# Interfacial energy and width near the critical point of a regular solution

## 1. Premises and conventions

Consider a model semiconductor alloy $\mathrm{A}_c\mathrm{B}_{1-c}\mathrm{X}$ with the zinc-blende structure. The atoms A and B share one face-centred cubic sublattice, and X fills the other. The composition $c$ is the fraction of sites of the mixed sublattice that are occupied by A. All energies "per site" refer to this sublattice. With cubic lattice constant $a$ it has

$$N_v=\frac{4}{a^3}$$

sites per unit volume. The premises are as follows.

1. The lattice constant does not depend on $c$, so composition differences cause no elastic strain.
2. Only nearest neighbours on the mixed sublattice interact, with pair energies $\varepsilon_{AA}$, $\varepsilon_{BB}$ and $\varepsilon_{AB}$.
3. Site occupations are statistically independent (mean-field approximation), with a local mean occupation $c_i$ at site $i$.
4. The combination $\varepsilon=\varepsilon_{AB}-\tfrac12(\varepsilon_{AA}+\varepsilon_{BB})$ is positive, so that unlike neighbours are unfavourable.
5. The interface is planar and in equilibrium, and the composition varies slowly from one lattice plane to the next, so that sums over sites may be replaced by $N_v\int dV$.
6. The temperature $T$ lies slightly below the critical temperature $T_c$. Results are derived to leading order in
$$t=1-\frac{T}{T_c}.$$

## 2. From pair energies to a gradient energy

The mean energy of a neighbour pair $i,j$ is

$$\varepsilon_{AA}c_ic_j+\varepsilon_{BB}(1-c_i)(1-c_j)+\varepsilon_{AB}\,p_{ij},\qquad p_{ij}=c_i(1-c_j)+c_j(1-c_i).$$

Since $c_ic_j=\tfrac12(c_i+c_j)-\tfrac12p_{ij}$ and $(1-c_i)(1-c_j)=1-\tfrac12(c_i+c_j)-\tfrac12p_{ij}$, the pair energy equals $\varepsilon p_{ij}$ plus terms that are constant or linear in the occupations. Every site has the same number of neighbours, so the sum of these terms depends only on the total amounts of A and B. These amounts are conserved, and the terms can be dropped.

Next, write

$$p_{ij}=c_i(1-c_i)+c_j(1-c_j)+(c_i-c_j)^2 ,$$

which follows by expanding both sides. Each site belongs to 12 pairs. Summing $\varepsilon p_{ij}$ over all pairs therefore gives

$$E=\sum_i\Omega\,c_i(1-c_i)+\sum_i\frac{\varepsilon}{2}\sum_{\boldsymbol\delta}\left[c(\mathbf r_i+\boldsymbol\delta)-c(\mathbf r_i)\right]^2,\qquad \Omega=12\,\varepsilon .$$

The vectors $\boldsymbol\delta$ lead to the 12 neighbours, and the factor $\tfrac12$ corrects for counting each pair twice. For a slowly varying composition the bracket is $\boldsymbol\delta\cdot\nabla c$ to lowest order.

The neighbour vectors are $\tfrac a2(\pm1,\pm1,0)$ and the corresponding vectors in the other two coordinate planes. Eight of them have a nonzero $x$ component, each contributing $a^2/4$ to $\sum\delta_x^2$. Mixed products cancel between opposite signs. Hence

$$\sum_{\boldsymbol\delta}\delta_p\delta_q=2a^2\,\delta_{pq},$$

where $\delta_{pq}$ is the Kronecker symbol. The gradient energy per site is thus $\kappa|\nabla c|^2$, with

$$\kappa=\varepsilon a^2=\frac{\Omega a^2}{12}.$$

Adding the ideal mixing entropy gives the free energy

$$F=N_v\int\left[f(c)+\kappa|\nabla c|^2\right]dV,$$

$$f(c)=\Omega c(1-c)+k_BT\left[c\ln c+(1-c)\ln(1-c)\right].$$

In this convention $\kappa$ is an energy per site times a length squared, and no factor $\tfrac12$ stands before the gradient term.

## 3. Critical point and expansion of the free energy

The curvature of the homogeneous free energy is

$$f''(c)=\frac{k_BT}{c(1-c)}-2\Omega .$$

Because $c(1-c)\le\tfrac14$, the curvature is smallest at $c=\tfrac12$, where it equals $4k_BT-2\Omega$. It becomes negative there when $T$ falls below

$$k_BT_c=\frac{\Omega}{2}.$$

At and above $T_c$ the function $f$ is convex and the homogeneous alloy is stable. Below $T_c$ it is concave around $c=\tfrac12$, and a homogeneous alloy with a composition in this concave range can lower its free energy by separating.

Let $u=c-\tfrac12$. The interaction term is $\Omega(\tfrac14-u^2)$, and the entropy bracket has the expansion

$$-\ln2+2u^2+\frac43u^4+\frac{32}{15}u^6+\dots$$

With $\Omega=2k_BT_c$ this gives

$$f=f(\tfrac12)-2k_B(T_c-T)u^2+\frac43k_BT\,u^4+\frac{32}{15}k_BT\,u^6+\dots$$

To see which terms matter, set

$$u=t^{1/2}y,\qquad x=t^{-1/2}\ell s,\qquad \ell=\sqrt{\frac{\kappa}{k_BT_c}},$$

where $x$ is the coordinate normal to the interface and $y(s)$ is of order one. The terms then scale as follows.

- The quadratic term, the quartic term and $\kappa(du/dx)^2$ are all of order $t^2$.
- The term in $u^6$ is of order $t^3$.
- Replacing $k_BT$ by $k_BT_c$ in the quartic term changes it by an amount of order $t^3$.
- In the square of the neighbour difference, terms with three derivatives are odd in $\boldsymbol\delta$ and cancel in the sum. Terms with four derivatives are of order $t^3$.

To leading order the free energy density per site is therefore

$$f(\tfrac12)-2k_BT_c\,t\,u^2+\frac43k_BT_c\,u^4+\kappa\left(\frac{du}{dx}\right)^2 .$$

## 4. Coexisting compositions

The homogeneous part is even in $u$, so its two minima have equal depth and their common tangent is horizontal. The minima are the coexisting phases. Setting the derivative to zero,

$$-4k_BT_c\,t\,u+\frac{16}{3}k_BT_c\,u^3=0,$$

gives, besides the maximum at $u=0$, the solutions $u=\pm u_e$ with

$$u_e^2=\frac34\left(1-\frac{T}{T_c}\right).$$

Let $\Delta f(u)$ be the height of the homogeneous free energy above the common tangent. Since $2k_BT_c\,t=\tfrac83k_BT_c\,u_e^2$, completing the square yields

$$\Delta f(u)=\frac43k_BT_c\left(u^2-u_e^2\right)^2 .$$

## 5. The equilibrium profile

The interfacial energy $\sigma$ is the excess free energy per unit area over that of the two homogeneous phases. Because the common tangent is horizontal, the excess does not depend on where a dividing surface is placed. It is the minimum of

$$\sigma[u]=N_v\int_{-\infty}^{\infty}\left[\Delta f(u)+\kappa\left(\frac{du}{dx}\right)^2\right]dx$$

over profiles that run from $-u_e$ at $x\to-\infty$ to $+u_e$ at $x\to+\infty$.

Define

$$W(u)=\sqrt{\frac{4k_BT_c}{3}}\left(u_e^2-u^2\right),\qquad W^2=\Delta f .$$

The integrand can then be rearranged as

$$\Delta f+\kappa\left(\frac{du}{dx}\right)^2=\left[\sqrt\kappa\,\frac{du}{dx}-W(u)\right]^2+2\sqrt\kappa\,W(u)\frac{du}{dx}.$$

The last term integrates to

$$2\sqrt\kappa\int_{-u_e}^{u_e}W(u)\,du,$$

which is the same for every admissible profile. The square is never negative. The minimum is therefore reached when the square vanishes everywhere:

$$\frac{du}{dx}=\sqrt{\frac{4k_BT_c}{3\kappa}}\left(u_e^2-u^2\right).$$

Place the origin where $u=0$. Separating variables and integrating from the origin gives

$$\frac{1}{u_e}\,\mathrm{artanh}\frac{u}{u_e}=\sqrt{\frac{4k_BT_c}{3\kappa}}\;x .$$

Hence

$$c-\frac12=u_e\tanh\frac{x}{w},\qquad \frac1{w^2}=\frac{4k_BT_c}{3\kappa}\,u_e^2 .$$

Inserting $u_e^2$ yields the width parameter

$$w=\sqrt{\frac{\kappa}{k_B(T_c-T)}} .$$

The slope at the centre is $u_e/w$. The tangent drawn there thus passes from one phase composition to the other over a distance $2w$. Conservation of A and B fixes the position of the interface but leaves its shape unchanged, because shifting the profile does not alter $\sigma$.

## 6. The interfacial energy

With the square equal to zero,

$$\sigma=2N_v\sqrt\kappa\int_{-u_e}^{u_e}W(u)\,du
=2N_v\sqrt{\frac{4\kappa k_BT_c}{3}}\;\frac43u_e^3 .$$

Since $u_e^3=\tfrac{3\sqrt3}{8}\,t^{3/2}$, the numerical factors combine to

$$2\cdot\frac{2}{\sqrt3}\cdot\frac43\cdot\frac{3\sqrt3}{8}=2,$$

and the result is

$$\boxed{\;\sigma=2N_v\sqrt{\kappa k_BT_c}\left(1-\frac{T}{T_c}\right)^{3/2}\;}$$

Integrating over the explicit profile gives a check of the algebra. On the profile $\Delta f=\kappa(du/dx)^2$, so the two contributions to $\sigma$ are equal and

$$\sigma=2N_v\kappa\frac{u_e^2}{w^2}\int_{-\infty}^{\infty}\mathrm{sech}^4\frac{x}{w}\,dx=\frac{8N_v\kappa u_e^2}{3w}.$$

Inserting $u_e^2$ and $w$ reproduces the boxed expression.

As $T$ approaches $T_c$ from below, the composition difference vanishes as $t^{1/2}$, the width diverges as $t^{-1/2}$ and the interfacial energy vanishes as $t^{3/2}$. The last exponent also follows by counting powers: the excess free energy density is of order $t^2$ and extends over a distance of order $t^{-1/2}$.

For the nearest-neighbour model of Section 2, $\kappa=\Omega a^2/12=k_BT_c\,a^2/6$. Together with $N_v=4/a^3$ this gives

$$w=\frac{a}{\sqrt{6t}},\qquad \sigma=\frac{8}{\sqrt6}\,\frac{k_BT_c}{a^2}\,t^{3/2}.$$

## 7. Numerical illustration

Take the model semiconductor alloy at 20 K below its critical point, with an assumed critical temperature $T_c=$ 800 K and an assumed lattice constant $a=$ 6 Å. The temperature is then 780 K, and $t=$ 0.0250.

**Input quantities of the formulas.** The site density is $N_v=$ 18.5 nm⁻³, and the gradient coefficient is $\kappa=k_BT_ca^2/6=$ 4.14 meV nm².

**Compositions.** The formula for $u_e$ gives $u_e=$ 0.137. The coexisting phases have $c=$ 0.363 and $c=$ 0.637.

**Width.** The width parameter is $w=$ 1.55 nm, which is more than two lattice constants. The central tangent spans the composition difference over $2w=$ 3.10 nm.

The plot below shows the leading-order profile $c(x)$ at 5, 20 and 40 K below the critical point, with $T_c=$ 800 K and $a=$ 6 Å held fixed. Closer to $T_c$ the two phase compositions approach each other, while the transition between them spreads over a greater distance.

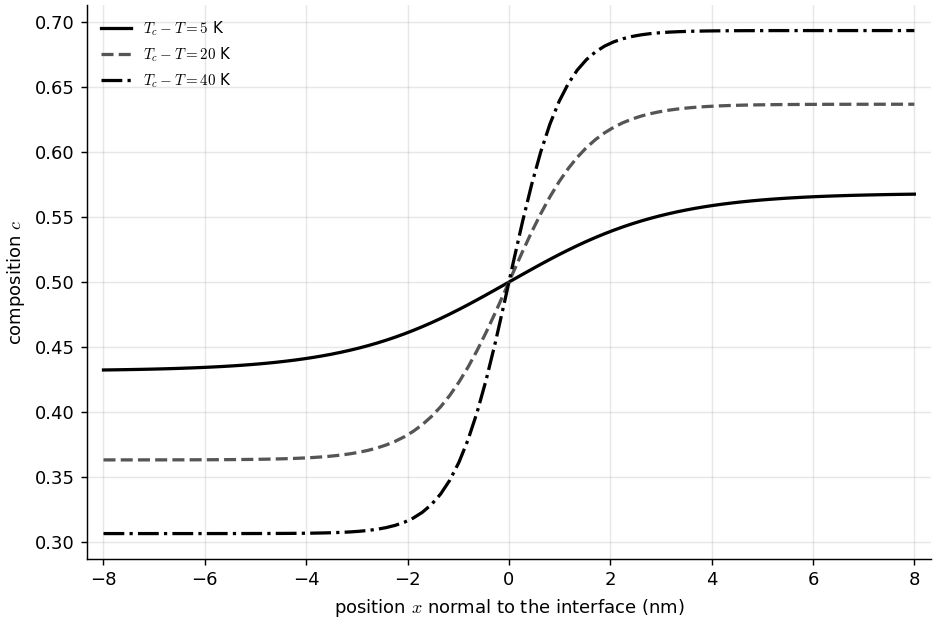

**Interfacial energy.** The boxed formula gives

$$\sigma=3.96 × 10⁻⁴\ \mathrm{J\,m^{-2}} .$$

**Check of the expansion in $u$.** The minimisation of Section 5 applies equally to the unexpanded $f(c)$ with the same gradient term. Its minima $\pm u_b$ satisfy

$$\mathrm{artanh}(2u_b)=\frac{2u_bT_c}{T},$$

and the interfacial energy is

$$\sigma_b=2N_v\sqrt\kappa\int_{-u_b}^{u_b}\sqrt{f(\tfrac12+u)-f(\tfrac12+u_b)}\;du .$$

Numerical evaluation gives $u_b=$ 0.136 and $\sigma_b=$ 3.92 × 10⁻⁴ J m⁻². Both agree with the leading-order values to within 2 percent for this model alloy.